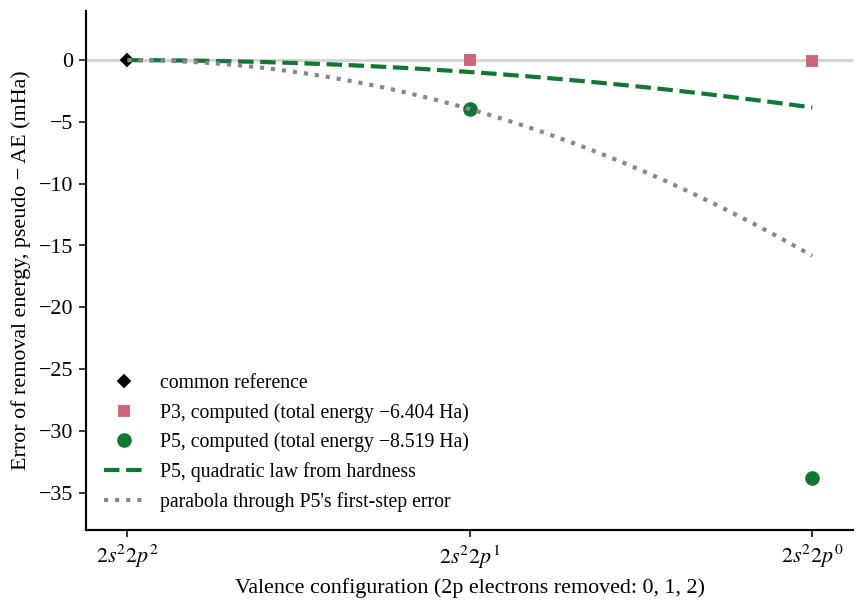

Follow a carbon pseudo-atom as its 2p charge is drained away continuously. The atom is spherical and treated in the local density approximation. The pseudopotential is P5 (green), whose matching radius of 3.0 bohr is far too large for practical use with carbon and so magnifies what happens.

At $2s^22p^2$ the pseudo and all-electron (AE) 2p levels coincide by construction. By Janak's theorem, $\partial E/\partial f_{2p}=\varepsilon_{2p}$, where $f_{2p}$ is the 2p occupation. With $k$ electrons removed, the error is therefore

$$-\int_0^k\left(\varepsilon_{2p}^{\rm ps}-\varepsilon_{2p}^{\rm AE}\right)dk'.$$

The first green circle, near $-4$ mHa, says that during the first removal the pseudo level lay on average 4 mHa too high: the electron left too cheaply.

Had this mismatch grown linearly from zero, the second electron would have added three times as much, 12 mHa, and the atom would have ended on the dotted parabola. Measure the actual drop between the two green circles. It is the average mismatch during the second removal, about 0.8 eV, so the levels separated faster than linearly.

The dashed curve knows only the initial rate of separation, the hardness mismatch at $2s^22p^2$. It already misses the first circle by a factor of four. A potential meant for ions must be tested on ions.